# Line heater on a diamond film over a thermal barrier

**Conventions.** The film fills $0<z<h$, with its lower face at $z=0$, and has constant isotropic conductivity $k$. The heater runs along $y$ on the upper face, and nothing depends on $y$. Heat flow is steady. The upper face is insulated outside the heater. $\theta$ is the temperature minus that of the isothermal base. $P$ is heater power per length in W/m. $R_b$ is the areal resistance between lower face and base, in m² K/W. Heat crosses the barrier along $z$.

## Problem 1. Resistance of the barrier

An oxide of thickness $t$ and conductivity $k_o$ lies between film and base. Its two interfaces have areal resistances $R_1$ and $R_2$. Find $R_b$.

**Solution.** In steady flow along $z$ the same flux $q$ crosses each layer. The temperature drops are $qR_1$, $qt/k_o$ and $qR_2$. Their sum is the rise of the lower face over the base, and division by $q$ gives

$$R_b=R_1+\frac{t}{k_o}+R_2 .$$

## Problem 2. Balance equation of the film

Derive an equation for the thickness mean $\bar\theta(x)=\frac1h\int_0^h\theta\,dz$ under a line source at $x=0$.

**Solution.** Inside the film $k(\theta_{xx}+\theta_{zz})=0$. The faces impose

$$k\theta_z(x,h)=P\,\delta(x),\qquad k\theta_z(x,0)=\frac{\theta(x,0)}{R_b}.$$

Integration over $z$ gives

$$kh\,\bar\theta''+P\,\delta(x)-\frac{\theta(x,0)}{R_b}=0. \tag{1}$$

No assumption about thickness has entered so far. The *thin-film premise* sets $\theta(x,0)=\bar\theta(x)$. Dropping the bar,

$$kh\,\theta''=\frac{\theta}{R_b}-P\,\delta(x). \tag{2}$$

Integrating (2) over a vanishing interval around $x=0$, with $\theta$ continuous, gives the slope jump

$$kh\,[\theta'(0^+)-\theta'(0^-)]=-P. \tag{3}$$

## Problem 3. Peak rise and decay length

Solve (2) for a film without lateral edges, with $\theta\to0$ as $|x|\to\infty$.

**Solution.** For $x\ne0$, equation (2) reads $\theta''=\theta/L^2$ with

$$L=\sqrt{khR_b}.$$

The decaying, continuous solution is $\theta=\theta_0e^{-|x|/L}$. Its slopes at $0^\pm$ are $\mp\theta_0/L$, so (3) gives $2kh\theta_0/L=P$. Hence

$$\boxed{\;\theta_0=\frac{PL}{2kh}=\frac P2\sqrt{\frac{R_b}{kh}},\qquad L=\sqrt{khR_b}\;}$$

The line-heater resistance, in m K/W, is

$$R'=\frac{\theta_0}{P}=\frac12\sqrt{\frac{R_b}{kh}}=\frac{R_b}{2L}.$$

The last form reads as a barrier of resistance $R_b$ fed over an effective width $2L$.

*Heat balance.* The power per length entering the base within $|x|<a$ is

$$\frac{2}{R_b}\int_0^a\theta_0e^{-x/L}dx=P\,(1-e^{-a/L}),$$

which tends to $P$ as $a\to\infty$.

## Problem 4. Heater of finite width

The power $P$ is now spread evenly over $|x|<w/2$. Find the peak rise in the thin-film model.

**Solution.** Equation (2) is linear, so line sources of strength $(P/w)\,dx'$ add up:

$$\theta(x)=\frac{PR'}{w}\int_{-w/2}^{w/2}e^{-|x-x'|/L}dx'.$$

For $|x|<w/2$, splitting the integral at $x'=x$ and using $2R'L=R_b$ gives

$$\theta(x)=\frac{PR_b}{w}\left[1-e^{-w/(2L)}\cosh\frac xL\right].$$

The hyperbolic cosine is smallest at $x=0$, so the peak lies at the centre:

$$\theta_w=\frac{PR_b}{w}\left(1-e^{-w/(2L)}\right). \tag{4}$$

As $w\to0$, (4) tends to $PR_b/(2L)=PR'$, the line result. For $w\gg L$ it tends to $PR_b/w$, which is flow straight through the barrier.

## Problem 5. What "wide" means

The film ends at insulated edges $x=\pm b$, with the line source at $x=0$. Find the peak rise, and the half-width at which it exceeds $PR'$ by a fraction $\varepsilon$.

**Solution.** The even solution with zero slope at the edges is $\theta=C\cosh[(b-|x|)/L]$. The jump (3) requires

$$\frac{2khC}{L}\sinh\frac bL=P .$$

At $x=0$ this gives

$$\theta(0)=PR'\coth\frac bL. \tag{5}$$

The relative excess over the edge-free film is

$$\coth\frac bL-1=\frac{2}{e^{2b/L}-1}.$$

Setting it equal to $\varepsilon$ yields

$$b=\frac L2\ln\left(1+\frac2\varepsilon\right).$$

For $\varepsilon$ = 1 percent the half-width is 2.65 decay lengths.

## Problem 6. What "thin" means

Drop the thin-film premise and keep the temperature variation along $z$. Show that the peak of the thickness mean approaches $PR'$ as $h/L\to0$. Find the corrected decay length and the upper-face temperature.

**Solution.** Take a film without lateral edges and the transform $\Theta(s,z)=\int_{-\infty}^{\infty}\theta\,e^{-isx}dx$. Define

$$u=sh,\qquad \beta=\frac{h}{kR_b}=\frac{h^2}{L^2},\qquad D(u)=u\sinh u+\beta\cosh u.$$

Conduction requires $\Theta_{zz}=s^2\Theta$. The face conditions of Problem 2 then give

$$\Theta=\frac{Ph}{k}\,\frac{\cosh(sz)+(\beta/u)\sinh(sz)}{D(u)}.$$

*Thickness mean.* Averaging over $z$, or transforming (1), gives

$$\bar\Theta=\frac{Ph}{k}M(u),\qquad M(u)=\frac1{u^2}\left[1-\frac{\beta}{D(u)}\right].$$

Since $M$ is even, the inverse transform at $x=0$ is

$$\bar\theta(0)=\frac{P}{\pi k}\int_0^\infty M(u)\,du.$$

Divide by $PR'=P/(2k\sqrt\beta)$ and put $u=\sqrt\beta\,\xi$:

$$\rho=\frac{\bar\theta(0)}{PR'}=\frac2\pi\int_0^\infty\beta M(\sqrt\beta\,\xi)\,d\xi. \tag{6}$$

For fixed $\xi$ and $\beta\to0$, $D\to\beta(1+\xi^2)$ to leading order, so the integrand tends to $1/(1+\xi^2)$. It also stays below both $1/\xi^2$ and $1+\beta/2$. The second bound follows from $\tanh u\le u$ and $1-1/\cosh u\le u^2/2$. For $\beta\le1$ these bounds supply an integrable majorant, so limit and integral may be exchanged. The integral tends to $\pi/2$ and $\rho\to1$. Thin therefore means $h\ll L$.

*Decay length.* Away from the source, the field $e^{-v|x|/h}\cos[v(1-z/h)]$ satisfies conduction and leaves the upper face insulated. The lower face requires

$$v\tan v=\beta. \tag{7}$$

The smallest positive root gives the slowest decay, with length $h/v$. Expanding (7) gives $v^2+v^4/3+\dots=\beta$, hence

$$\frac hv=L\left(1+\frac\beta6+\dots\right).$$

*Upper face.* At $z=h$ the transform is $(Ph/k)\,T(u)$ with

$$T(u)=\frac{\cosh u+(\beta/u)\sinh u}{D(u)}.$$

Since $T\to1/u$ for large $u$, its integral diverges logarithmically. Under an ideal line the upper-face temperature is thus unbounded, while the thickness mean stays finite. The boxed peak rise describes this mean. A strip of width $w$ multiplies the transform by $\sin(au)/(au)$ with $a=w/(2h)$, and its centre has the finite upper-face rise

$$\theta_s=\frac{P}{\pi k}\int_0^\infty T(u)\,\frac{\sin(au)}{au}\,du. \tag{8}$$

## Problem 7. Diamond membrane on silicon dioxide

Apply the results to a model of a single-crystal diamond membrane bonded through a silicon dioxide interlayer to an isothermal base. The conductivities and interface resistances below are assumed, so the results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| film conductivity $k$ | 1500 W/(m K) | assumed |
| oxide conductivity $k_o$ | 1.4 W/(m K) | assumed |
| interface resistance $R_1$ | 10⁻⁸ m² K/W | assumed |
| interface resistance $R_2$ | 10⁻⁸ m² K/W | assumed |
| film thickness $h$ | 2 μm | given |
| oxide thickness $t$ | 100 nm | given |
| film half-width $b$ | 100 μm | given |
| heater width $w$ | 4 μm | given |
| power per length $P$ | 10 W/mm | given |

Find the line-heater resistance, the peak rise and the decay length. Check the wide and thin premises, then find the effect of halving the oxide thickness.

**Solution.**

*Barrier.* Problem 1 gives $R_b$ = 9.14 × 10⁻⁸ m² K/W. The oxide itself contributes 78.1 percent of it.

*Line result.* Problem 3 gives

- decay length $L$ = 16.6 μm;
- line-heater resistance $R'$ = 0.00276 m K/W;
- peak rise $\theta_0$ = 27.6 K.

*Width of the film.* By (5), the edges raise the line-source peak by the fraction 1.1 × 10⁻⁵.

*Thickness of the film.* Here $\beta$ = 0.0146. Numerical integration of (6) gives $\rho$ = 1.0048, so the peak of the thickness mean differs from the line result by less than one percent. The root of (7) gives a decay length of 1.0024 times $L$.

*Width of the heater.* Equation (4) gives $\theta_w$ = 26.0 K, below the line value because the power enters over a finite width. Equation (8) gives an upper-face rise at the strip centre of $\theta_s$ = 27.3 K. It exceeds $\theta_w$ by 1.27 K, the amount by which the thin-film model understates the surface temperature at this point.

How far can the thin-film model be trusted for the surface temperature as the heater is made narrower? The plot shows $\theta_s$ from (8) and $\theta_w$ from (4) against $w$, with $P$ = 10 W/mm, $h$ = 2 μm and the other film and barrier data of the table held fixed. Towards small $w$ the thin-film value levels off at $\theta_0$ while the upper-face rise keeps growing, and for wide heaters the two curves draw together.

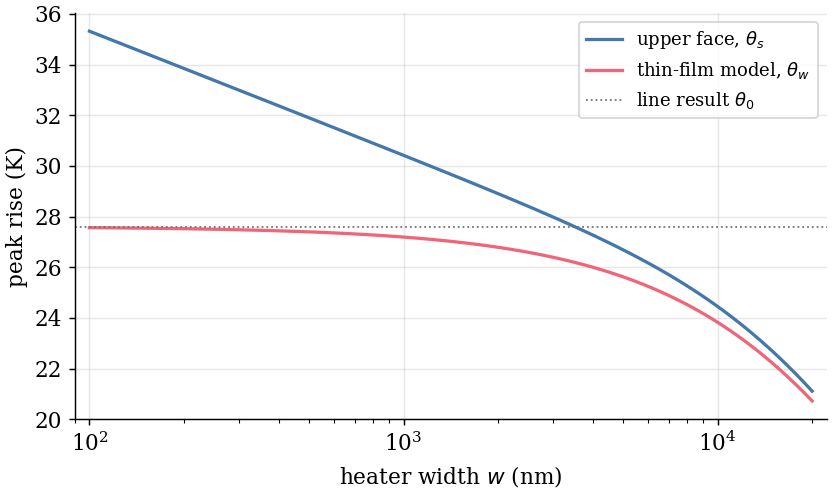

*Thinner oxide.* Halving $t$ at fixed interface resistances lowers $R_b$ to 5.57 × 10⁻⁸ m² K/W. Since $R'\propto\sqrt{R_b}$, the line-heater resistance falls to 0.781 of its former value. The decay length shrinks by the same factor. The peak rise for a line source at the same $P$ becomes 21.5 K.